# Filling time of a template tube fed through its open end

A straight tube of uniform circular cross-section, diameter $d$ and length $H$, is closed at $z=0$ and open at $z=H$. A crystal with a flat front fills the cross-section from the closed end and has height $h(t)$, with $h(0)=0$. The following premises hold throughout.

- Each gas molecule that carries metal carries one metal atom. Its local concentration is $c(z,t)$, and the concentration in the plane of the mouth is held at $c(H,t)=n$.
- These molecules collide with the tube wall alone. They do not deposit there, and they leave it in random directions by the cosine law, with the speeds of a gas at the uniform temperature $T$.
- The crystal incorporates metal irreversibly at the rate $J=k\,c(h,t)$ per unit area and time. This defines the surface rate constant $k$, a velocity. The group-V supply does not limit growth.
- Each incorporated metal atom adds the solid volume $V$.

The flux $J$ is counted positive towards the closed end.

## Problem 1. Diffusivity set by wall collisions

Consider a long tube of radius $R=d/2$ in a steady state with a linear concentration $c(z)$. Show that the flux towards the closed end, averaged over the cross-section, is $J=D_K\,dc/dz$, and find the Knudsen diffusivity $D_K$.

### Solution

A wall element at $z'$ receives and re-emits $c(z')\bar v/4$ molecules per unit area and time, where

$$\bar v=\sqrt{\frac{8k_BT}{\pi m}}$$

is the mean speed of molecules of mass $m$. A linear profile satisfies this balance: arrivals from equal distances on either side of an element have equal weight, so their mean is set by the local concentration.

With cosine emission, the molecules on a ray that starts at $z'$ have the density $c(z')/4\pi$ per unit solid angle, and free flight preserves it. Take a point in the cross-section at $z$ and a velocity at angle $\theta$ to the $+z$ direction. If the flight has covered the distance $s$ since the wall, it began at $z'=z-s\cos\theta$. The flux along $+z$ at this point is

$$\int\frac{d\Omega}{4\pi}\,\bar v\cos\theta\;c(z-s\cos\theta)
=-\frac{\bar v}{4\pi}\frac{dc}{dz}\int s\cos^2\theta\,d\Omega ,$$

because the term with $c(z)$ integrates to zero. Let $\rho=s\sin\theta$ be the flight distance projected on the cross-section; it depends on the azimuth $\varphi$ and not on $\theta$. With $d\Omega=\sin\theta\,d\theta\,d\varphi$,

$$\int s\cos^2\theta\,d\Omega=\int_0^{\pi}\cos^2\theta\,d\theta\int_0^{2\pi}\rho\,d\varphi=\frac{\pi}{2}\int_0^{2\pi}\rho\,d\varphi .$$

The remaining integral is averaged over the disc. For a fixed azimuth, divide the disc into parallel chords of length $\ell(y)=2\sqrt{R^2-y^2}$. Along one chord, $\rho$ runs from $0$ to $\ell$ and its integral is $\ell^2/2$. Hence

$$\left\langle\int_0^{2\pi}\rho\,d\varphi\right\rangle
=\frac{2\pi}{\pi R^2}\int_{-R}^{R}2(R^2-y^2)\,dy=\frac{16R}{3}.$$

The average flux along $+z$ is therefore $-(\bar v/8)(16R/3)\,dc/dz$. Reversing the sign gives the flux towards the closed end, with

$$D_K=\frac{2R\bar v}{3}=\frac{d\,\bar v}{3}.$$

From here on, the diffusion law with this constant $D_K$ is a premise for every remaining tube length.

## Problem 2. Growth flux at a given height

The front stands at height $h$. Neglect its motion and any change of the amount of gas stored in the tube. Find $J$ in terms of $n$, $k$, $D_K$ and the open length $L=H-h$.

### Solution

Without wall deposition or storage, the same flux passes every cross-section between the mouth and the front. The gradient is then constant, and

$$J=D_K\,\frac{n-c(h)}{L}.$$

The surface law gives $c(h)=J/k$. Inserting it yields

$$n=J\left(\frac1k+\frac{L}{D_K}\right),\qquad
J=\frac{n}{\dfrac1k+\dfrac{H-h}{D_K}} .$$

The surface and the open tube act as two resistances in series. The second one shrinks as the crystal approaches the mouth.

## Problem 3. Height and filling time

Use the flux of Problem 2 at every instant. Find the filling time $t_f$ and the height $h(t)$.

### Solution

In the time $dt$, $J\,dt$ metal atoms per unit area add a layer of thickness $VJ\,dt$. Thus

$$\frac{dh}{dt}=\frac{Vn}{\dfrac1k+\dfrac{H-h}{D_K}} .$$

Separating the variables and integrating from $h=0$ to $h=H$ gives

$$t_f=\frac{1}{Vn}\int_0^H\left(\frac1k+\frac{H-h}{D_K}\right)dh
=\frac{H}{Vn}\left(\frac1k+\frac{H}{2D_K}\right).$$

The factor $1/2$ is the mean of the open length over the heights from $0$ to $H$, in units of $H$. The surface part of the time is proportional to $H$ and the diffusion part to $H^2$. The two are equal at the length $H_\times=2D_K/k$.

For the height, set $\lambda=D_K/k$. The growth law becomes

$$(H-h+\lambda)\,\frac{dh}{dt}=D_KVn ,$$

so that $(H-h+\lambda)^2$ falls linearly in time at the rate $2D_KVn$. With $h(0)=0$,

$$h(t)=H+\lambda-\sqrt{(H+\lambda)^2-2D_KVn\,t}\,,\qquad 0\le t\le t_f .$$

The growth rate rises with time, from $Vn/(1/k+H/D_K)$ at the closed end to $Vnk$ at the mouth.

## Problem 4. Stored gas and the moving front

Now keep the storage of gas and the motion of the front. Let $c$ obey $\partial c/\partial t=D_K\,\partial^2c/\partial z^2$ for $h<z<H$, with $0\le c\le n$ at $t=0$ and $Vn<1$. By how much does the filling time change?

### Solution

The advancing front meets the molecules that diffuse to it and those it sweeps up. Conservation of metal requires

$$J=D_K\left.\frac{\partial c}{\partial z}\right|_{h}+\frac{dh}{dt}\,c(h),\qquad J=k\,c(h),\qquad \frac{dh}{dt}=VJ .$$

Together these give $D_K\,\partial c/\partial z=k\,c(h)\,[1-Vc(h)]$ at the front. The gradient there is not negative as long as $Vc(h)\le1$, so by the maximum principle no concentration above $n$ develops.

Define the weighted content $M(t)=\int_h^H(H-z)\,c\,dz$. Its derivative contains the diffusion term and the loss at the moving lower limit. Integrating the diffusion term by parts twice gives

$$\frac{dM}{dt}=D_K\,[n-c(h)]-(H-h)\left[D_K\left.\frac{\partial c}{\partial z}\right|_h+\frac{dh}{dt}\,c(h)\right].$$

The last bracket is $J$, and $c(h)=J/k$. Therefore

$$D_Kn=J\left(\frac{D_K}{k}+H-h\right)+\frac{dM}{dt}.$$

Insert $J=(1/V)\,dh/dt$ and integrate over the whole filling. At the end $M=0$, because $c$ is bounded and the open length vanishes. The result is

$$t=\frac{H}{Vn}\left(\frac1k+\frac{H}{2D_K}\right)-\frac{M(0)}{D_Kn}.$$

If the tube holds no metal-bearing gas at the start, then $M(0)=0$ and the filling time of Problem 3 is unchanged. If it does, the bound $c\le n$ gives $M(0)\le nH^2/2$. The time is then shortened by at most $H^2/(2D_K)$, which is less than the fraction $Vn$ of $t_f$.

## Problem 5. InP in a narrow template

A model of InP growth uses a circular template 200 nm wide and 5 µm long at 873 K. Indium travels as trimethylindium, of mass 159.9 amu. The assumed parameters are a partial pressure of 0.1 Pa in the plane of the mouth, a surface rate constant of 10 m/s and a solid volume of 0.05 nm³ per indium atom. Find the filling time, the share due to diffusion, and the height reached after half the filling time.

### Solution

The mean speed is 340 m/s, and Problem 1 gives $D_K=d\bar v/3=$ 0.227 cm²/s. The ideal-gas law gives the mouth concentration $n=p/(k_BT)=$ 8.30 × 10¹² cm⁻³.

The two terms in the bracket of the filling time are

- surface: $1/k=$ 0.100 s/m,
- diffusion: $H/(2D_K)=$ 0.110 s/m.

The filling time of the model is therefore

$$t_f=\frac{H}{Vn}\left(\frac1k+\frac{H}{2D_K}\right),$$

which equals 42.2 minutes. Diffusion accounts for 52.4 % of it. This is the larger part, since the template is longer than $H_\times=2D_K/k=$ 4.53 µm.

The growth rate and elapsed time follow from Problem 3:

| Height | Growth rate (nm/s) | Elapsed time (min) |
|---|---|---|
| $0$ | 1.29 | 0 |
| $H/2$ | 1.97 | 26.7 |
| $H$ | 4.15 | 42.2 |

After half the filling time, the crystal is 1.88 µm high, less than half the template length. Dividing the final height by the filling time would thus overestimate the height at this moment.

Two further consequences follow from the same formulas. A template twice as long, with all other parameters kept, takes 3.05 times as long to fill, because the diffusion part grows fourfold while the surface part doubles. The last stretch, in which the open length is no greater than the diameter, takes 1.99 % of the model's filling time.

The surface and diffusion parts of the filling time are compared here with their sum $t_f$ as the template length $H$ varies, for trimethylindium in a template 200 nm wide at 873 K, with $p=$ 0.1 Pa, $k=$ 10 m/s and $V=$ 0.05 nm³ held fixed. The two parts cross at $H_\times=$ 4.53 µm. In shorter templates the surface part is the larger, and in longer ones the diffusion part, so the curve of $t_f$ steepens with length.

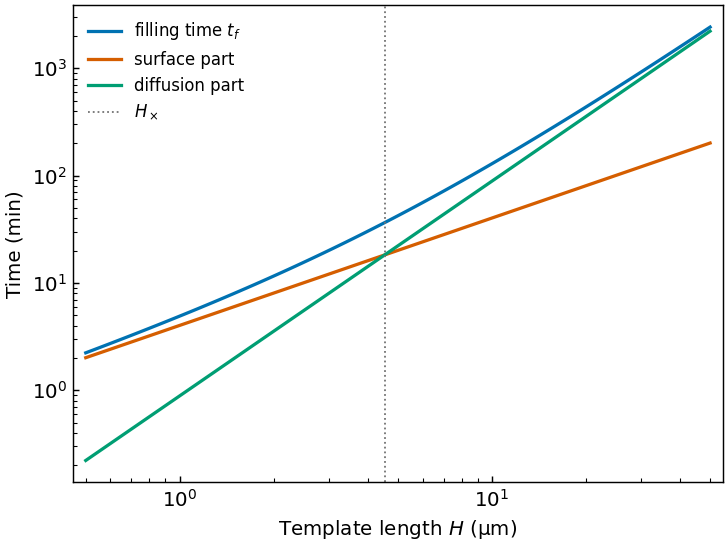

By Problem 4, gas already present in the tube at the start shortens the filling by at most 5.51 × 10⁻⁷ s. The filling time thus rests on the assumed pressure, rate constant and solid volume, and on the premises of wall-limited diffusion without wall deposition.